**Beside "formation energy of silicon on either site".** Let $E_F$ be the Fermi level above the valence-band edge, and let $\mu_{\rm Ga}$ and $\mu_{\rm N}$ be measured per atom from Ga metal and N$_2$. Placing Si takes one Si atom from its reservoir and returns one host atom:

$$E_f({\rm Si_{Ga}})=a_{\rm Ga}-\mu_{\rm Si}+\mu_{\rm Ga}+q_{\rm Ga}E_F,$$
$$E_f({\rm Si_N})=a_{\rm N}-\mu_{\rm Si}+\mu_{\rm N}+q_{\rm N}E_F.$$

The constants $a$ collect the total energies, reference energies and charge corrections. Charge states $q$ and $E_F$ stay fixed throughout. Subtraction gives

$$D\equiv E_f({\rm Si_{Ga}})-E_f({\rm Si_N})=K+\mu_{\rm Ga}-\mu_{\rm N},$$

with $K=a_{\rm Ga}-a_{\rm N}+(q_{\rm Ga}-q_{\rm N})E_F$. A lower $D$ favours the Ga site. Since $\mu_{\rm Si}$ cancels at each growth condition, it may even differ between the two limits.

**Beside "the growth window".** Write $h=|\Delta H_f({\rm GaN})|$ per formula unit, with $\Delta H_f=-h$. Equilibrium with the crystal requires $\mu_{\rm Ga}+\mu_{\rm N}=-h$. Neither elemental phase forms if both potentials are non-positive. Hence $-h\le\mu_{\rm Ga}\le0$. The model crystal has an assumed $h$ of 1.2 eV.

**Wrong attempt, beside "from Ga-rich to N-rich".** *This argument is wrong.* Start at the Ga-rich limit, $(\mu_{\rm Ga},\mu_{\rm N})=(0,-h)$. Lower $\mu_{\rm Ga}$ to $-h$ to reach the N-rich limit. Then

$$\Delta D=\Delta\mu_{\rm Ga}=-h,$$

so $D$ has a range of 1.2 eV.

**Symptom.** The attempt ends at $(-h,-h)$, where the potentials sum to $-2h$. Moving one GaN unit from the crystal to the reservoirs would then change the energy by

$$\mu_{\rm Ga}+\mu_{\rm N}-\Delta H_f=-2h+h=-h<0.$$

The crystal would lower the energy by decomposing, so this end point is not in equilibrium with GaN.

**Faulty line.** It is $\Delta D=\Delta\mu_{\rm Ga}$. The definition of $D$ gives $\Delta D=\Delta\mu_{\rm Ga}-\Delta\mu_{\rm N}$, and the fixed sum forces $\Delta\mu_{\rm N}=-\Delta\mu_{\rm Ga}$. The omitted term therefore equals the retained one.

**Mended derivation.** Eliminate $\mu_{\rm N}=-h-\mu_{\rm Ga}$:

$$D=K+h+2\mu_{\rm Ga}.$$

| Limit | $\mu_{\rm Ga}$ | $\mu_{\rm N}$ | $D$ |
|---|---:|---:|---:|
| Ga-rich | $0$ | $-h$ | $K+h$ |
| N-rich | $-h$ | $0$ | $K-h$ |

Thus

$$D_{\rm Ga\text{-}rich}-D_{\rm N\text{-}rich}=2h=2|\Delta H_f|.$$

The model's range is 2.40 eV. Moving towards N-rich conditions shifts the preference towards the Ga site. Which site has the lower energy at a given condition still depends on $K$.

Eliminating $\mu_{\rm N}$ through the fixed sum doubles the slope of $D$ in $\mu_{\rm Ga}$, as the plot of $D-K$ against $\mu_{\rm Ga}/h$ shows for $h=$ 1.2 eV, beside the wrong attempt with $\mu_{\rm N}$ held at $-h$. The two lines meet at the Ga-rich limit. At the N-rich limit the mended line reaches $-h$, whereas the wrong one stops at zero.

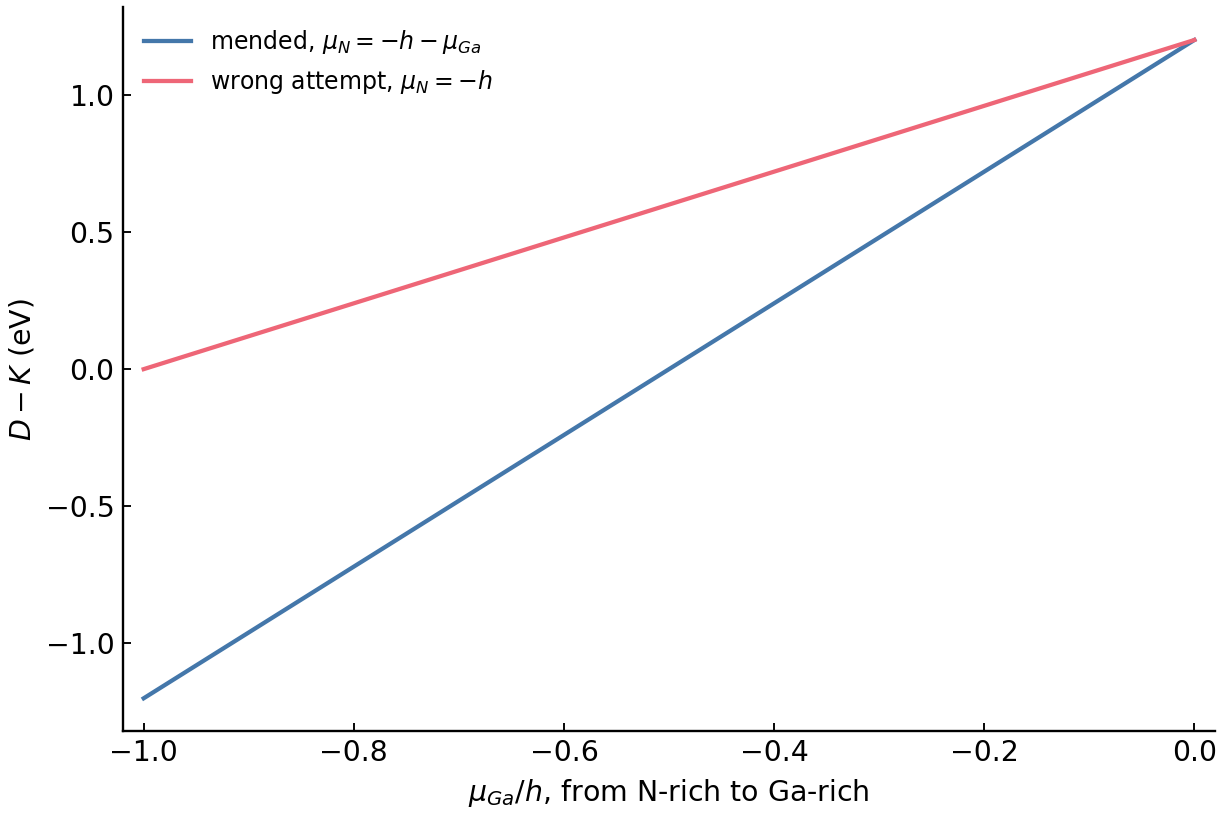

**Beside "size of the error".** The slip loses 1.20 eV, half the correct range. For dilute Si in equilibrium at temperature $T$, the site ratio is

$$r=\frac{c({\rm Si_{Ga}})}{c({\rm Si_N})}=A\,e^{-D/k_BT}.$$

Take $A$ to be independent of the host potentials, and keep the same window at $T=$ 1300 K. From the Ga-rich to the N-rich limit, $r$ grows by $e^{2h/k_BT}$, whereas the wrong attempt gives $e^{h/k_BT}$. It therefore underestimates the growth of the site ratio by a factor $e^{h/k_BT}=$ 4.49 × 10⁴.